\section*{The London form factor and the muon line width}

A lattice of vortices makes the magnetic field inside a type-II superconductor a periodic function of position, and muon spins at rest in this field precess with a spread of frequencies. We derive the Fourier components of the field from the London equation, sum their squares to obtain the variance of the field, and convert the variance into the width of the muon precession line. The result connects that width with the penetration depth.

\subsection*{Premises and conventions}

SI units are used. The elementary charge $e$ is positive, a Cooper pair carries the charge $-2e$, and the flux quantum is $\Phi_0=h/2e=2.068 \times 10^{-15}\ \mathrm{T\,m^2}$. The local flux density is $\mathbf b$. Angular brackets denote an average over one cell of the vortex lattice, and $B=\langle b\rangle$ is the mean induction inside the sample. All formulas are written in terms of $B$, as distinct from the applied field. The derivation rests on four premises.

\begin{enumerate}
\item The superconductor is unbounded and in a static state. It contains straight, singly quantised vortices parallel to the $z$ axis, so that $\mathbf b=b(\mathbf r)\,\hat{\mathbf z}$ with $\mathbf r=(x,y)$.
\item Outside the vortex cores the order parameter has a uniform amplitude. The supercurrent responds locally and isotropically in the $xy$ plane, with a penetration depth $\lambda$ that does not depend on $B$. The core radius $\xi$ is small compared with both $\lambda$ and the vortex spacing $a$, and each core is replaced by a line.
\item The vortex lines form a perfect triangular lattice.
\item The muons are at rest, are distributed uniformly over the lattice cell, and neither disturb $\mathbf b$ nor feel any other field. At time $t=0$ their spins point along $x$, transverse to the field.
\end{enumerate}

\subsection*{The London equation with vortex sources}

Let $\theta$ be the phase of the order parameter and $\mathbf A$ the vector potential, with $\mathbf b=\nabla\times\mathbf A$. For pairs of charge $-2e$, premise 2 is expressed by the London relation for the current density,
\begin{equation}
\mu_0\mathbf j=-\frac{1}{\lambda^2}\left(\mathbf A+\frac{\Phi_0}{2\pi}\nabla\theta\right).
\label{eq:current}
\end{equation}
In a static state Amp\`ere's law reads $\nabla\times\mathbf b=\mu_0\mathbf j$, and Eq.~\eqref{eq:current} becomes
\begin{equation}
\mathbf A+\lambda^2\,\nabla\times\mathbf b=-\frac{\Phi_0}{2\pi}\nabla\theta .
\label{eq:phase}
\end{equation}
The order parameter is single valued, so $\theta$ changes by a multiple of $2\pi$ around a closed contour. With the sign in Eq.~\eqref{eq:current}, a singly quantised vortex whose flux points along $+z$ changes $\theta$ by $-2\pi$ on an anticlockwise circuit. We integrate Eq.~\eqref{eq:phase} anticlockwise around a contour in the $xy$ plane that encloses $N_{\mathrm v}$ vortices. Stokes' theorem gives
\begin{equation}
\int\left(\mathbf b+\lambda^2\,\nabla\times\nabla\times\mathbf b\right)\cdot d\mathbf S=N_{\mathrm v}\Phi_0 ,
\label{eq:fluxoid}
\end{equation}
where derivatives on the vortex lines are understood as distributions. Since $\nabla\cdot\mathbf b=0$, the double curl equals $-\nabla^2\mathbf b$. Equation~\eqref{eq:fluxoid} holds for every contour that avoids the lines. The integrand therefore vanishes between the vortices and contributes $\Phi_0$ at each vortex position $\mathbf R$:
\begin{equation}
b-\lambda^2\nabla^2 b=\Phi_0\sum_{\mathbf R}\delta^{(2)}(\mathbf r-\mathbf R).
\label{eq:london}
\end{equation}

For a single vortex at the origin, the solution that decays at large distance is
\begin{equation}
b_{\mathrm v}(r)=\frac{\Phi_0}{2\pi\lambda^2}\,\mathcal K_0(r/\lambda),
\label{eq:single}
\end{equation}
where $\mathcal K_\nu$ is the modified Bessel function of the second kind. Indeed, $\mathcal K_0(r/\lambda)$ solves the homogeneous equation for $r>0$. It behaves as $-\ln(r/\lambda)$ near the origin, so the outward flux of $-\lambda^2\nabla b_{\mathrm v}$ through a shrinking circle tends to $\Phi_0$, as the delta function requires. Equation~\eqref{eq:london} is linear, and the field of the lattice is the superposition
\begin{equation}
b(\mathbf r)=\sum_{\mathbf R}b_{\mathrm v}(|\mathbf r-\mathbf R|).
\label{eq:super}
\end{equation}
The sum converges away from the lines because $\mathcal K_0$ decays exponentially. Any power of a logarithm is integrable in the plane, so all moments $\langle b^p\rangle$ with positive integer $p$ are finite, although $b$ diverges on the lines.

\subsection*{The form factor}

The periodic field has a Fourier series over the reciprocal lattice, the set of vectors $\mathbf K$ with $e^{i\mathbf K\cdot\mathbf R}=1$ for all $\mathbf R$. With $A_{\mathrm c}$ the area of a cell, our convention is
\begin{equation}
b(\mathbf r)=\sum_{\mathbf K}b_{\mathbf K}\,e^{i\mathbf K\cdot\mathbf r},
\qquad
b_{\mathbf K}=\frac{1}{A_{\mathrm c}}\int_{\mathrm{cell}}b(\mathbf r)\,e^{-i\mathbf K\cdot\mathbf r}\,d^2r .
\label{eq:fourier}
\end{equation}
Choose a cell with its single vortex at the origin, multiply Eq.~\eqref{eq:london} by $e^{-i\mathbf K\cdot\mathbf r}/A_{\mathrm c}$, and integrate over the cell. Two integrations by parts turn $-\nabla^2$ into $K^2$, and the boundary terms from opposite edges cancel by periodicity. The delta function contributes $\Phi_0/A_{\mathrm c}$. Hence
\begin{equation}
(1+K^2\lambda^2)\,b_{\mathbf K}=\frac{\Phi_0}{A_{\mathrm c}} .
\label{eq:algebraic}
\end{equation}
The component with $\mathbf K=0$ is the mean induction. Equation~\eqref{eq:algebraic} thus gives $B=\Phi_0/A_{\mathrm c}$, which states that each cell carries one flux quantum. The general component is then
\begin{equation}
b_{\mathbf K}=B\,f(K),\qquad f(K)=\frac{1}{1+K^2\lambda^2}.
\label{eq:form}
\end{equation}
The function $f$ is the London form factor. Applying the same transformation to a single source, with the integral taken over the whole plane, shows that $\Phi_0 f(K)$ is the Fourier transform of $b_{\mathrm v}$. The lattice therefore samples the transform of one vortex at the reciprocal lattice vectors. With the origin on a vortex, every $b_{\mathbf K}$ is real and positive.

\subsection*{The variance as a lattice sum}

Write $\delta b=b-B$. Its Fourier series is Eq.~\eqref{eq:fourier} without the term $\mathbf K=0$. The cell average of $e^{i(\mathbf K-\mathbf K')\cdot\mathbf r}$ is one for $\mathbf K=\mathbf K'$ and zero otherwise, which yields Parseval's relation
\begin{equation}
\langle\delta b^2\rangle=\sum_{\mathbf K\neq0}|b_{\mathbf K}|^2
=B^2\sum_{\mathbf K\neq0}\frac{1}{(1+K^2\lambda^2)^2}.
\label{eq:parseval}
\end{equation}
The terms fall off as $K^{-4}$, so this two-dimensional sum converges without a cutoff at the core.

We now use premise 3. Primitive vectors of the triangular lattice are $\mathbf a_1=a\,(1,0)$ and $\mathbf a_2=a\,(-1/2,\sqrt3/2)$. The cell area is $A_{\mathrm c}=\sqrt3\,a^2/2$, and the condition of one quantum per cell fixes the spacing:
\begin{equation}
a^2=\frac{2\Phi_0}{\sqrt3\,B}.
\label{eq:spacing}
\end{equation}
The reciprocal vectors that satisfy $\mathbf a_i\cdot\mathbf g_j=2\pi\delta_{ij}$ are
\begin{equation}
\mathbf g_1=\frac{2\pi}{a}\left(1,\frac{1}{\sqrt3}\right),\qquad
\mathbf g_2=\frac{2\pi}{a}\left(0,\frac{2}{\sqrt3}\right).
\end{equation}
They have equal lengths and enclose the angle $\pi/3$. For $\mathbf K=m\mathbf g_1+n\mathbf g_2$, with integers $m$ and $n$, it follows that
\begin{equation}
K^2=K_{\min}^2\,Q,\qquad Q=m^2+mn+n^2,\qquad
K_{\min}^2=\frac{16\pi^2}{3a^2}=\frac{8\pi^2B}{\sqrt3\,\Phi_0},
\label{eq:kmin}
\end{equation}
where the last step uses Eq.~\eqref{eq:spacing}. Define a field scale $B_\lambda$ and a dimensionless parameter $u$ by
\begin{equation}
B_\lambda=\frac{\sqrt3\,\Phi_0}{8\pi^2\lambda^2},\qquad
u=\frac{1}{K_{\min}^2\lambda^2}=\frac{B_\lambda}{B}.
\label{eq:u}
\end{equation}
Then $K^2\lambda^2=Q/u$, and Eq.~\eqref{eq:form} becomes $b_{\mathbf K}=Bu/(Q+u)=B_\lambda/(Q+u)$. The variance is
\begin{equation}
\langle\delta b^2\rangle=B_\lambda^2\,{\sum_{m,n}}'\frac{1}{(Q+u)^2},
\label{eq:var}
\end{equation}
where the prime excludes $m=n=0$. The mean induction enters this expression through $u$ and nowhere else.

\subsection*{The dense lattice}

The condition $K\lambda\gg1$ holds for all nonzero reciprocal vectors when it holds for the shortest, that is, when $u\ll1$. To take this limit we need the sums
\begin{equation}
S_s={\sum_{m,n}}'\,Q^{-s},\qquad s>1 .
\end{equation}
A classical theorem of number theory states that the number of integer pairs with $m^2+mn+n^2=N$, for a positive integer $N$, is $6\sum_{d|N}\chi(d)$. The sum runs over the positive divisors of $N$, and $\chi(d)$ equals $1$, $-1$ or $0$ according as $d$ leaves the remainder $1$, $2$ or $0$ on division by $3$. The first shells, $N=1,3,4,7$, accordingly contain $6,6,6,12$ vectors. Write $N=kd$. For $s>1$ the double series converges absolutely and factorises:
\begin{equation}
S_s=6\sum_{k=1}^\infty\sum_{d=1}^\infty\frac{\chi(d)}{(kd)^s}=6\,\zeta(s)\,L(s),
\qquad
L(s)=\sum_{l=0}^\infty\left[\frac{1}{(3l+1)^s}-\frac{1}{(3l+2)^s}\right].
\label{eq:epstein}
\end{equation}
Here $\zeta$ is the Riemann zeta function. For integer $s\ge2$ the series of the polygamma function, $\psi^{(s-1)}(x)=(-1)^s(s-1)!\sum_{l\ge0}(l+x)^{-s}$, gives
\begin{equation}
L(s)=\frac{(-1)^s}{3^s\,(s-1)!}\left[\psi^{(s-1)}(1/3)-\psi^{(s-1)}(2/3)\right].
\end{equation}
In particular $L(2)=0.78130$, and the three sums needed below are
\begin{equation}
S_2=7.7111,\qquad S_3=6.3759,\qquad S_4=6.1045.
\end{equation}

Each term of Eq.~\eqref{eq:var} is bounded by $Q^{-2}$, whose sum is finite, so the limit $u\to0$ may be taken term by term. The variance tends to $S_2B_\lambda^2$. Inserting $B_\lambda$ from Eq.~\eqref{eq:u} and using $6\zeta(2)=\pi^2$, we find
\begin{equation}
\langle\delta b^2\rangle_\infty=C\,\frac{\Phi_0^2}{\lambda^4},\qquad
C=\frac{3S_2}{64\pi^4}=\frac{3L(2)}{64\pi^2}=0.00371.
\label{eq:dense}
\end{equation}
The subscript $\infty$ marks the limit $K_{\min}\lambda\to\infty$. The six shortest reciprocal vectors supply the fraction $6/S_2=0.778$ of this variance.

Equation~\eqref{eq:dense} does not contain $B$. The reason is that $b_{\mathbf K}\to B/(K^2\lambda^2)$, while $K^2$ is itself proportional to $B$ by Eq.~\eqref{eq:kmin}. The limiting amplitudes $B_\lambda/Q$ are therefore fixed, and the phases $\mathbf K\cdot\mathbf r$ are functions of $\mathbf r/a$. Raising $B$ shrinks the pattern $\delta b(\mathbf r)$ in the plane without changing its height, and such a change of scale leaves a cell average unchanged.

\subsection*{Finite vortex density}

To find how large $B$ must be for Eq.~\eqref{eq:dense} to apply, we write Eq.~\eqref{eq:var} as
\begin{equation}
\langle\delta b^2\rangle=C\,\frac{\Phi_0^2}{\lambda^4}\,W(u),\qquad
W(u)=\frac{1}{S_2}{\sum_{m,n}}'\frac{1}{(Q+u)^2}.
\label{eq:W}
\end{equation}
Every term decreases with $u$, and $W(0)=1$. At fixed $\lambda$ the variance thus rises monotonically with $B$ and approaches its limit from below. Bringing the terms to a common denominator verifies the identity
\begin{equation}
\frac{1}{(Q+u)^2}=\frac{1}{Q^2}-\frac{2u}{Q^3}+\frac{u^2(3Q+2u)}{Q^3(Q+u)^2},
\end{equation}
and summing it over the lattice gives
\begin{equation}
W(u)=1-\frac{2S_3}{S_2}\,u+\frac{u^2}{S_2}{\sum_{m,n}}'\frac{3Q+2u}{Q^3(Q+u)^2}.
\label{eq:Wsum}
\end{equation}
The summand in the last term is positive. It is smaller than $3/Q^4$, because $Q(3Q+2u)<3(Q+u)^2$. For every $u>0$ we therefore have
\begin{equation}
1-\frac{2S_3}{S_2}\,u<W(u)<1-\frac{2S_3}{S_2}\,u+\frac{3S_4}{S_2}\,u^2 ,
\label{eq:bounds}
\end{equation}
with $2S_3/S_2=1.654$ and $3S_4/S_2=2.375$.

The opposite limit, $a\gg\lambda$, follows from a form of the variance in real space. Since
\begin{equation}
\frac{\partial}{\partial(\lambda^2)}\,\frac{\lambda^2}{1+K^2\lambda^2}=\frac{1}{(1+K^2\lambda^2)^2},
\end{equation}
the function $\partial(\lambda^2b)/\partial(\lambda^2)$, taken at fixed vortex positions, has the Fourier components $Bf(K)^2$. These are absolutely summable, and by Parseval's relation the value of the function at $\mathbf r=0$ is $\langle b^2\rangle/B$. The same derivative can be taken in Eqs.~\eqref{eq:single} and \eqref{eq:super}. With $\mathcal K_0'=-\mathcal K_1$, a vortex at distance $\rho$ contributes $(\Phi_0/4\pi\lambda^2)(\rho/\lambda)\,\mathcal K_1(\rho/\lambda)$. The vortex at the origin is included through $x\mathcal K_1(x)\to1$ as $x\to0$. Equating the two forms and subtracting $B^2$ from $\langle b^2\rangle$ gives
\begin{equation}
\langle\delta b^2\rangle=\frac{B\Phi_0}{4\pi\lambda^2}
\left[1+\sum_{\mathbf R\neq0}\frac{R}{\lambda}\,\mathcal K_1\!\left(\frac{R}{\lambda}\right)\right]-B^2 .
\label{eq:real}
\end{equation}
For $\mathbf R=m\mathbf a_1-n\mathbf a_2$ the distances are $R=a\sqrt Q$. As $a/\lambda\to\infty$ the sum vanishes exponentially, and the ratio of $B^2$ to the prefactor, $4\pi\lambda^2/A_{\mathrm c}$, also tends to zero. The variance of a dilute lattice is therefore $B\Phi_0/(4\pi\lambda^2)$, proportional to the number of vortices per unit area. Independence of $B$ is a property of the dense lattice.

\subsection*{The muon line width}

The mean spin $\mathbf s$ of a muon at position $\mathbf r$ obeys the Larmor equation $d\mathbf s/dt=\gamma_\mu\,\mathbf s\times\mathbf b$. We take the gyromagnetic ratio as a given constant, $\gamma_\mu/2\pi=135.54\ \mathrm{MHz/T}$. For a field along $z$ the transverse components combine into
\begin{equation}
\frac{d}{dt}(s_x+is_y)=-i\gamma_\mu b(\mathbf r)\,(s_x+is_y),
\end{equation}
so the spin precesses at the angular frequency $\gamma_\mu b(\mathbf r)$. By premise 4 the average over muons is the cell average. The complex polarisation $P=P_x+iP_y$, normalised to one at $t=0$, is then
\begin{equation}
P(t)=\left\langle e^{-i\gamma_\mu bt}\right\rangle
=e^{-i\gamma_\mu Bt}\left\langle e^{-i\gamma_\mu\delta b\,t}\right\rangle .
\label{eq:pol}
\end{equation}
The precession line is the distribution of the angular frequencies $\gamma_\mu b$ over the cell. Its mean is $\gamma_\mu B$, and we define its width $\sigma$ as its standard deviation:
\begin{equation}
\sigma^2=\gamma_\mu^2\,\langle\delta b^2\rangle .
\label{eq:sigmadef}
\end{equation}

This width governs the initial decay of the precession signal. Multiplying Eq.~\eqref{eq:pol} by its complex conjugate gives a double average over two independent positions,
\begin{equation}
|P(t)|^2=\left\langle\!\left\langle\cos\!\big(\gamma_\mu t\,[b(\mathbf r)-b(\mathbf r')]\big)\right\rangle\!\right\rangle .
\end{equation}
The mean square of $b(\mathbf r)-b(\mathbf r')$ is $2\langle\delta b^2\rangle$. The cosine differs from $1-x^2/2$ by at most $x^4/24$, and the fourth moment of the field is finite. Hence $|P|^2=1-\sigma^2t^2+O(t^4)$, or
\begin{equation}
|P(t)|=1-\tfrac12\sigma^2t^2+O(t^4).
\label{eq:envelope}
\end{equation}
Our convention for $\sigma$ thus corresponds to a Gaussian envelope written as $\exp(-\sigma^2t^2/2)$, which has the same initial curvature.

The line itself is not Gaussian. Its third central moment is proportional to $\langle\delta b^3\rangle$, the sum of $b_{\mathbf K}b_{\mathbf K'}b_{\mathbf K''}$ over all triples of nonzero reciprocal vectors with $\mathbf K+\mathbf K'+\mathbf K''=0$. Such triples exist, for instance $\mathbf g_1$, $-\mathbf g_2$ and $\mathbf g_2-\mathbf g_1$, and every term is positive by Eq.~\eqref{eq:form}. The line is therefore skewed towards high frequencies, and $\sigma$ in what follows means the standard deviation of this whole asymmetric line.

Combining Eqs.~\eqref{eq:W} and \eqref{eq:sigmadef} gives the result
\begin{equation}
\sigma=\sigma_\infty\sqrt{W(u)},\qquad
\sigma_\infty=\sqrt C\,\frac{\gamma_\mu\Phi_0}{\lambda^2},
\label{eq:sigma}
\end{equation}
or, with the constants inserted,
\begin{equation}
\sigma_\infty\,[\mu\mathrm s^{-1}]=\frac{ 1.07 \times 10^{5} }{(\lambda\,[\mathrm{nm}])^2}.
\label{eq:practical}
\end{equation}
The replacement of $\sigma$ by $\sigma_\infty$ uses $u\ll1$, and premise 2 requires $\xi\ll a$. By Eqs.~\eqref{eq:u} and \eqref{eq:spacing}, the field-independent width has therefore been derived for
\begin{equation}
\frac{\sqrt3\,\Phi_0}{8\pi^2\lambda^2}\ll B\ll\frac{2\Phi_0}{\sqrt3\,\xi^2}.
\end{equation}
The lower condition can be made quantitative. For a tolerance $0<\epsilon<1$, the left inequality of Eq.~\eqref{eq:bounds} guarantees $\sigma>(1-\epsilon)\sigma_\infty$ whenever $2S_3u/S_2\le1-(1-\epsilon)^2$, that is, for
\begin{equation}
B\ge\frac{2S_3}{S_2}\,\frac{B_\lambda}{\epsilon\,(2-\epsilon)}.
\label{eq:threshold}
\end{equation}

At fixed $B$ each term of Eq.~\eqref{eq:parseval} decreases with $\lambda$, so a given width determines the penetration depth uniquely. Inverting the dense-lattice formula in place of the full one gives an apparent depth $\lambda_{\mathrm{app}}$, defined by
\begin{equation}
\lambda_{\mathrm{app}}^2=\frac{\sqrt C\,\gamma_\mu\Phi_0}{\sigma}=\frac{\lambda^2}{\sqrt{W(u)}} .
\label{eq:apparent}
\end{equation}
It exceeds $\lambda$ because $W<1$. Equation~\eqref{eq:bounds} implies $W^{-1/2}=1+(S_3/S_2)u+O(u^2)$, and $u\lambda^2=1/K_{\min}^2$ is known from the mean induction. To first order in $u$ the correction is therefore explicit:
\begin{equation}
\lambda^2=\lambda_{\mathrm{app}}^2-\frac{S_3}{S_2}\,\frac{\sqrt3\,\Phi_0}{8\pi^2B}+O(u^2\lambda^2).
\label{eq:corrected}
\end{equation}

\subsection*{Numerical illustration: a model crystal at low field}

We represent an FeSe crystal in a low field by a model superconductor that obeys premises 1 to 4, with an assumed penetration depth $\lambda=400\ \mathrm{nm}$ and an assumed core radius $\xi=5\ \mathrm{nm}$. These are round parameters, not data for FeSe, and the results are those of the model.

Let the mean induction be $B=10\ \mathrm{mT}$. Equation~\eqref{eq:spacing} gives the spacing $a=489\ \mathrm{nm}$. The ratios $\xi/a=0.010$ and $\xi/\lambda=0.0125$ are small, as premise 2 requires. The field scale is $B_\lambda=0.284\ \mathrm{mT}$, so that $u=0.0284$ and $K_{\min}\lambda=5.94$. The parameter $u$ is small even though $a$ exceeds $\lambda$, because of the factor $4\pi/\sqrt3$ in $K_{\min}=4\pi/(\sqrt3\,a)$. Each of the six leading Fourier components has the amplitude $B_\lambda/(1+u)=0.276\ \mathrm{mT}$.

The dense-lattice formulas \eqref{eq:dense} and \eqref{eq:practical} give a root-mean-square field variation of $0.787\ \mathrm{mT}$ and a width $\sigma_\infty=0.670\ \mu\mathrm s^{-1}$. Equation~\eqref{eq:bounds} confines $W$ between $0.95312$ and $0.95503$, and summation of Eq.~\eqref{eq:Wsum} gives $W=0.95496$. The line is thus centred on the frequency $\gamma_\mu B/2\pi=1.36\ \mathrm{MHz}$, and its width in angular frequency is $\sigma=0.655\ \mu\mathrm s^{-1}$. The table shows the same model at this and three other inductions.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (mT) & $a$ (nm) & $u$ & $W$ & $\sigma$ ($\mu\mathrm s^{-1}$) & $\lambda_{\mathrm{app}}$ (nm)\\
\hline
$1$ & $1545$ & $0.284$ & $0.670$ & $0.549$ & $442.2$\\
$3$ & $892$ & $0.0945$ & $0.863$ & $0.623$ & $415.1$\\
$10$ & $489$ & $0.0284$ & $0.955$ & $0.655$ & $404.6$\\
$30$ & $282$ & $0.00945$ & $0.985$ & $0.665$ & $401.6$\\
\hline
\end{tabular}
\end{center}

At the lowest of these inductions the real-space sum \eqref{eq:real} gives $\sigma=0.549\ \mu\mathrm s^{-1}$, in agreement with the reciprocal-space value in the table. The width rises towards $\sigma_\infty$ as $B$ grows, and Eq.~\eqref{eq:threshold} guarantees that the width of the line-vortex model is within $1\,\%$ of this limit for $B$ above $23.6\ \mathrm{mT}$. At $B=10\ \mathrm{mT}$ the width lies $2.3\,\%$ below the limit, and inversion with Eq.~\eqref{eq:practical} overestimates the penetration depth by $1.2\,\%$. The first-order correction \eqref{eq:corrected} reduces the apparent depth of $404.6\ \mathrm{nm}$ to $400.0\ \mathrm{nm}$, which recovers the assumed value.

The mean induction $B$ is varied in the figure at fixed $\lambda=400\ \mathrm{nm}$, and the width $\sigma$ from the full lattice sum is shown between the two bounds that follow from Eq.~\eqref{eq:bounds}. The bounds lie far apart at the lowest inductions, where $u$ is not small, and close in on the full result as $B$ grows. The width itself levels off towards $\sigma_\infty=0.670\ \mu\mathrm s^{-1}$ and stays within $1\,\%$ of it beyond the marked threshold of $23.6\ \mathrm{mT}$.

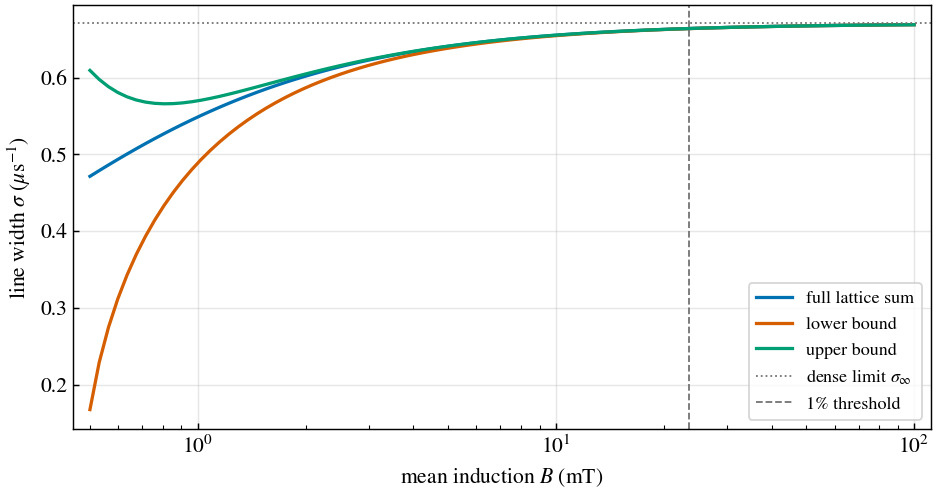

